# Isotropy subgroups with a one-dimensional fixed space give solution branches

## Premises and conventions

**P1.** The order parameter is a spatially uniform vector $\eta\in\mathbb R^n$. The parent symmetry acts on it through a finite group $G\neq\{\mathbb 1\}$ of real orthogonal matrices. The action is irreducible: no subspace other than $\{0\}$ and $\mathbb R^n$ is mapped into itself by all of $G$. The character is $\chi(g)=\operatorname{tr}g$.

**P2.** The potential $F(\eta,T)$ is infinitely differentiable, and $F(g\eta,T)=F(\eta,T)$ for all $g\in G$.

**P3.** The coefficient $a(T)$ of the quadratic term, defined in Step 3, vanishes at $T_c$ with $da/dT\neq0$ there. Near $T_c$ it can therefore replace $T$ as the control parameter.

The *isotropy subgroup* of a vector $\eta$ and the *fixed space* of a subgroup $H\subseteq G$ are

$$G_\eta=\{g\in G: g\eta=\eta\},\qquad \operatorname{Fix}(H)=\{\eta: h\eta=\eta\ \text{for all } h\in H\}.$$

A point with $\nabla F=0$ is *stationary*. It is *stable* if it is a local minimum of $F$. It is a *saddle*, and hence unstable, if the Hessian $\mathsf S_{ij}=\partial^2F/\partial\eta_i\partial\eta_j$ has eigenvalues of both signs.

## Step 1. The character sum counts the fixed directions

Define the group average $P=|H|^{-1}\sum_{h\in H}h$. Multiplication by an element $h'\in H$ permutes the terms of the sum, so $h'P=P$. Hence $P\eta$ lies in $\operatorname{Fix}(H)$ for every $\eta$. If $\eta$ already lies in $\operatorname{Fix}(H)$, each term returns $\eta$, so $P\eta=\eta$.

Thus $P$ is a projector onto $\operatorname{Fix}(H)$. The trace of a projector is the dimension of its image, which gives

$$\boxed{i(H)\equiv\frac1{|H|}\sum_{h\in H}\chi(h)=\dim\operatorname{Fix}(H).}\tag{1}$$

The space $\operatorname{Fix}(G)$ is invariant under $G$, and it is not $\mathbb R^n$ because $G\neq\{\mathbb 1\}$. By P1 it is $\{0\}$, so $i(G)=0$.

## Step 2. The chain criterion

Call a subgroup $L\subseteq G$ a *supergroup* of $H$ if it contains $H$ and differs from it. A vector fixed by $L$ is fixed by $H$, so $\operatorname{Fix}(L)\subseteq\operatorname{Fix}(H)$. By (1), $i(L)\le i(H)$, and equality means that the two spaces coincide.

*Necessity.* Let $H=G_\eta$, and suppose that a supergroup $L$ has $i(L)=i(H)$. Then $\eta\in\operatorname{Fix}(L)$, so $L\subseteq G_\eta=H$. This contradicts the definition of a supergroup.

*Sufficiency.* Let every supergroup have $i(L)<i(H)$. The spaces $\operatorname{Fix}(L)$ are then finitely many proper subspaces of $\operatorname{Fix}(H)$, and finitely many proper subspaces cannot cover a real vector space. Choose $\eta\in\operatorname{Fix}(H)$ outside all of them. Its isotropy subgroup contains $H$ and is not a supergroup, so $G_\eta=H$.

**Result.** $H$ is an isotropy subgroup if and only if no supergroup has the same value of $i$.

## Step 3. The gradient lies in the fixed space

Differentiate $F(g\eta)=F(\eta)$ once and twice, and use $g^{\mathsf T}=g^{-1}$:

$$\nabla F(g\eta)=g\,\nabla F(\eta),\qquad \mathsf S(g\eta)=g\,\mathsf S(\eta)\,g^{\mathsf T}.\tag{2}$$

For $\eta\in\operatorname{Fix}(H)$ and $h\in H$, the first relation gives $h\nabla F(\eta)=\nabla F(h\eta)=\nabla F(\eta)$. Therefore

$$\eta\in\operatorname{Fix}(H)\ \Longrightarrow\ \nabla F(\eta)\in\operatorname{Fix}(H).\tag{3}$$

With $H=G$ this says that $\nabla F(0)=0$ at every temperature.

By the second relation in (2), the symmetric matrix $\mathsf S(0)$ commutes with all of $G$. Each of its eigenspaces is then invariant, so by P1 there is a single one, and $\mathsf S(0)=a(T)\,\mathbb 1$. The Taylor expansion of the potential is consequently

$$F=F_0+\tfrac12a|\eta|^2+C(\eta)+Q(\eta)+O(|\eta|^5).\tag{4}$$

Here $C$ and $Q$ are homogeneous polynomials of degree three and four. Each is invariant, because a linear map preserves the degree. Their coefficients depend smoothly on $a$, and $C_0$ and $Q_0$ denote them at $a=0$. We choose the zero of energy so that $F_0=0$.

## Step 4. Existence of the branch

Let $H$ be an isotropy subgroup with $i(H)=1$, and let the unit vector $e$ span $\operatorname{Fix}(H)$. Since $i(G)=0$, $H$ is the isotropy subgroup of a nonzero vector on this line. Nonzero multiples of a vector share its isotropy subgroup, so $G_{se}=H$ for every $s\neq0$.

Put $f(s,a)=F(se,a)$. By (3) the gradient at $se$ is parallel to $e$, and its component along $e$ is $\partial_sf$:

$$\nabla F(se,a)=\partial_sf(s,a)\,e.\tag{5}$$

The gradient has no component tangent to the sphere $|\eta|=|s|$. The point $se$ is thus stationary on that sphere for every invariant potential, which is **Michel's theorem** for this case. The $n$ equations $\nabla F=0$ reduce to the single equation $\partial_sf=0$.

Because $\partial_sf(0,a)=0$, the solution $s=0$ can be factored out:

$$\partial_sf=s\,w(s,a),\qquad w(s,a)=\int_0^1(\partial_s^2f)(ts,a)\,dt .$$

The integral shows that $w$ is smooth, and (4) gives

$$w(s,a)=a+3C(e)\,s+4Q(e)\,s^2+O(s^3).$$

At $s=a=0$ we have $w=0$, $\partial_aw=1$ and $\partial_sw=3c$, where $c=C_0(e)$. By the implicit function theorem, the zeros of $w$ near this point form a unique smooth curve $a(s)$ with $a(0)=0$. Its slope there is $-\partial_sw/\partial_aw$, so

$$\boxed{\eta=se,\qquad a(s)=-3c\,s+O(s^2).}\tag{6}$$

If $-\mathbb 1\in G$, the potential is even in $\eta$. Then $C=0$, the function $w$ is even in $s$, and by uniqueness so is $a(s)$:

$$a(s)=-4Q_0(e)\,s^2+O(s^4).\tag{7}$$

**Result (equivariant branching lemma).** Under P1–P3, every isotropy subgroup $H$ with $i(H)=1$ carries a branch of stationary points that leaves $\eta=0$ at $T_c$ and has isotropy subgroup $H$ for $s\neq0$. Its stability has to be decided separately, from the full Hessian.

## Step 5. A cubic invariant makes the small-amplitude branches unstable

Add the premise that $C_0$ is not identically zero. Let $\mathsf M(\eta)$ be the Hessian of $C_0$. It is symmetric, is linear in $\eta$, and transforms like $\mathsf S$ in (2). Three properties follow.

1. **$\mathsf M$ is traceless.** Its trace is an invariant linear function $p\cdot\eta$. Invariance requires $p\in\operatorname{Fix}(G)$, so $p=0$.
2. **$\mathsf M(e)\neq0$.** The vectors with $\mathsf M(\eta)=0$ form an invariant subspace. It is not $\mathbb R^n$, because Euler's theorem for homogeneous functions gives $\eta\cdot\mathsf M(\eta)\eta=6C_0(\eta)$. By P1 it is $\{0\}$.
3. **$\mathsf M(e)e=6c\,e$.** Statement (3), applied to $C_0$, makes $\nabla C_0(e)$ parallel to $e$. Euler's theorem gives $e\cdot\nabla C_0(e)=3c$ and $\mathsf M(e)e=2\nabla C_0(e)$.

Now evaluate the Hessian of (4) on the branch (6). Since $a=O(s)$, the dependence of $C$ on $a$ enters at order $s^2$, and

$$\mathsf S=a(s)\,\mathbb 1+s\,\mathsf M(e)+O(s^2)=s\,\mathsf K+O(s^2),\qquad \mathsf K=\mathsf M(e)-3c\,\mathbb 1 .$$

The three properties give

$$\mathsf Ke=3c\,e,\qquad \operatorname{tr}\mathsf K=-3nc.\tag{8}$$

If $c\neq0$, one eigenvalue is $3c$ and the others sum to $-3(n+1)c$, so at least one has the opposite sign. If $c=0$, then $\mathsf K=\mathsf M(e)$ is symmetric, nonzero and traceless, so it again has eigenvalues of both signs. Eigenvalues depend continuously on the matrix, and $\mathsf S/s$ tends to $\mathsf K$ as $s\to0$.

**Result.** If $C_0\not\equiv0$, every branch (6) consists of saddles for sufficiently small $s\neq0$, for either sign of $s$.

Both cases occur for $C_0=\gamma\eta_1\eta_2\eta_3$, which is invariant under the signed permutations with an even number of minus signs. Along $(1,1,1)/\sqrt3$ one has $c=\gamma/(3\sqrt3)$, and $\mathsf K$ has the eigenvalues $3c,-6c,-6c$. Along $(1,0,0)$ one has $c=0$, and the eigenvalues are $0,\pm\gamma$.

## Step 6. Isotropy subgroups of the $R_4^+$ tilts

Take the cubic perovskite structure, with space group $Pm\bar3m$ and the origin at the centre of an octahedron. Label the octahedra by integer vectors $l$. In the $R_4^+$ mode, octahedron $l$ is turned through the small rotation vector

$$\theta_l=(-1)^{l_1+l_2+l_3}\,\eta ,$$

so the components of $\eta$ are tilt angles about the cube axes, in radians.

A space-group operation $\{R|\tau\}$ moves the octahedron at $l$ to $Rl+\tau$ and turns the axial vector $\theta_l$ into $(\det R)R\,\theta_l$. The matrix $R$ is a signed permutation, so it preserves the parity of $l_1+l_2+l_3$. Hence

$$\eta\ \mapsto\ (-1)^{\tau_1+\tau_2+\tau_3}(\det R)\,R\,\eta .$$

The matrices $(\det R)R$ are the proper rotations of the cube, and a translation with odd coordinate sum supplies $-\mathbb 1$. Thus $G$ is the group of all signed permutations of three components, of order $2^3\cdot3!$ = 48.

This action satisfies P1. A nonzero invariant subspace contains a vector with some $\eta_j\neq0$. Subtracting its image under the sign change of component $j$ leaves a vector along axis $j$, and permutations then give the other axes.

A signed permutation fixes $\eta$ by acting freely on its zero components and by permuting components of equal modulus with matching signs. Up to conjugacy, the isotropy subgroups of nonzero vectors are therefore the six in the table, where $x,y,z$ are distinct positive numbers. The character is $3$ for the identity, $1$ for a mirror, and $-1$, $0$, $1$ for twofold, threefold and fourfold rotations. The Schoenflies symbol for $H$ describes its action on $\eta$. The last column names the group of all operations $\{R|\tau\}$ whose matrices lie in $H$.

| $\eta$ | $H$ | Order | $\sum_h\chi(h)$ | $i(H)$ | Space group |
|---|---|---|---|---|---|
| $(x,0,0)$ | $C_{4v}$ | 8 | $3+2\cdot1-1+4\cdot1$ | 1 | $I4/mcm$ |
| $(x,x,0)$ | $C_{2v}$ | 4 | $3-1+2\cdot1$ | 1 | $Imma$ |
| $(x,x,x)$ | $C_{3v}$ | 6 | $3+2\cdot0+3\cdot1$ | 1 | $R\bar3c$ |
| $(x,y,0)$ | $C_s$ | 2 | $3+1$ | 2 | $C2/m$ |
| $(x,x,y)$ | $C_s$ | 2 | $3+1$ | 2 | $C2/c$ |
| $(x,y,z)$ | $C_1$ | 1 | $3$ | 3 | $P\bar1$ |

The four rotations about the first axis form a subgroup with $i=(3+1-1+1)/4=1$. Its supergroup $C_{4v}$ has the same $i$, so Step 2 excludes it from the table.

By Step 4, the groups $I4/mcm$, $Imma$ and $R\bar3c$ each carry a branch. Since $-\mathbb 1\in G$, there is no cubic invariant, and the branches have the form (7).

## Step 7. Stability of the three tilt branches

Invariance under sign changes requires even powers of each component. Permutations then leave two independent quartic invariants. Take the model potential

$$F=\tfrac12a|\eta|^2+\tfrac14u|\eta|^4+\tfrac14v\sum_i\eta_i^4\tag{9}$$

with constants $u$ and $v\neq0$. Define $b_k=u+v/k$ and require $b_1>0$ and $b_3>0$. For a unit vector, $\sum_i\eta_i^4$ lies between $1/3$ and $1$. Hence $b_2>0$ as well, and $F$ grows without bound in every direction.

The stationarity conditions are

$$\eta_i\left(a+u|\eta|^2+v\eta_i^2\right)=0 .$$

Because $v\neq0$, all nonzero components have the same square. Every nonzero stationary point of (9) is thus equivalent under $G$ to $s_ke_k$, where $e_k$ has its first $k$ components equal to $1/\sqrt k$ and the rest zero. The values $k=1,2,3$ correspond to $I4/mcm$, $Imma$ and $R\bar3c$. For $a<0$,

$$s_k^2=-\frac a{b_k},\qquad F_k=-\frac{a^2}{4b_k},\tag{10}$$

in agreement with (7), since $Q(e_k)=b_k/4$.

The Hessian is

$$\mathsf S_{ij}=\left(a+u|\eta|^2+3v\eta_i^2\right)\delta_{ij}+2u\,\eta_i\eta_j .$$

On a branch, $a+us_k^2=-vs_k^2/k$. The first term is then $2vs_k^2/k$ for the $k$ tilted axes and $-vs_k^2/k$ for the others. The second term adds $2us_k^2$ along $e_k$ and nothing perpendicular to it. The eigenvalues are

$$\lambda_r=2b_ks_k^2=-2a,\qquad \lambda_t=\frac{2v\,s_k^2}{k},\qquad \lambda_0=-\frac{v\,s_k^2}{k}.\tag{11}$$

The radial eigenvalue $\lambda_r$ occurs once. The eigenvalue $\lambda_t$ belongs to a redistribution of tilt among the tilted axes and occurs $k-1$ times. The eigenvalue $\lambda_0$ belongs to a tilt about a new axis and occurs $3-k$ times. Therefore:

- $I4/mcm$ is stable for $v<0$ and a saddle for $v>0$.
- $R\bar3c$ is stable for $v>0$ and a saddle for $v<0$.
- $Imma$ has both $\lambda_t$ and $\lambda_0$, so it is a saddle for either sign of $v$.

Terms of sixth order, or a smooth dependence of $u$ and $v$ on $a$, change the Hessian on a branch by $O(s^4)$. These signs therefore persist at sufficiently small amplitude.

## Step 8. Numerical illustration

Consider a model perovskite described by (9), with $F$ counted per octahedron and $a=A(T-T_c)$. The assumed parameters are $A$ = 4 meV/K, $T_c$ = 500 K, $u$ = 30 eV and $v$ = 12 eV.

At $T$ = 400 K the quadratic coefficient is $a$ = −400 meV, so $\lambda_r$ = 800 meV on all three branches. Equations (10) and (11) give the remaining entries. The number of domains, that is, of symmetry-equivalent stationary points, is $|G|/|H|$.

| Branch | Domains | $s_k$ (degrees) | $F_k$ (meV) | $\lambda_t$ (meV) | $\lambda_0$ (meV) | Type |
|---|---|---|---|---|---|---|
| $I4/mcm$ | 6 | 5.59 | −0.952 | none | −114 (twice) | saddle |
| $Imma$ | 12 | 6.04 | −1.11 | 133 | −66.7 | saddle |
| $R\bar3c$ | 8 | 6.21 | −1.18 | 94.1 (twice) | none | minimum |

All three isotropy subgroups with $i(H)=1$ carry a stationary point, and $F_3<F_2<F_1<0$. Since $F$ grows without bound and Step 7 found every stationary point, the global minimum of this model is the $R\bar3c$ state. It has a tilt of 3.59 degrees about each cube axis and lies 0.0654 meV per octahedron below the $Imma$ saddle.

The energy $F_k$ of each branch, from (10), is plotted against $v$ at fixed $u$ = 30 eV and $T$ = 400 K. The three curves cross at $v=0$, where the potential (9) is isotropic. The lowest branch is $I4/mcm$ for $v<0$ and $R\bar3c$ for $v>0$, in each case the one that Step 7 found stable, while the $Imma$ saddle lies between the other two for either sign of $v$.

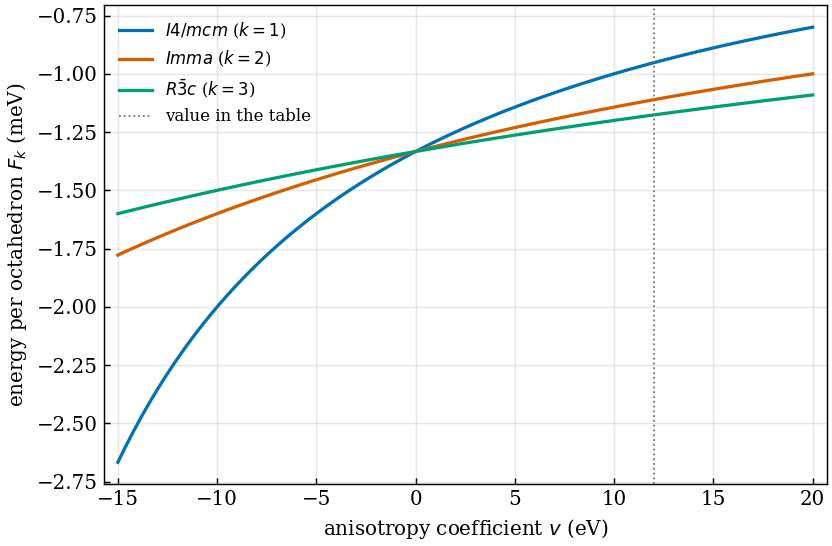

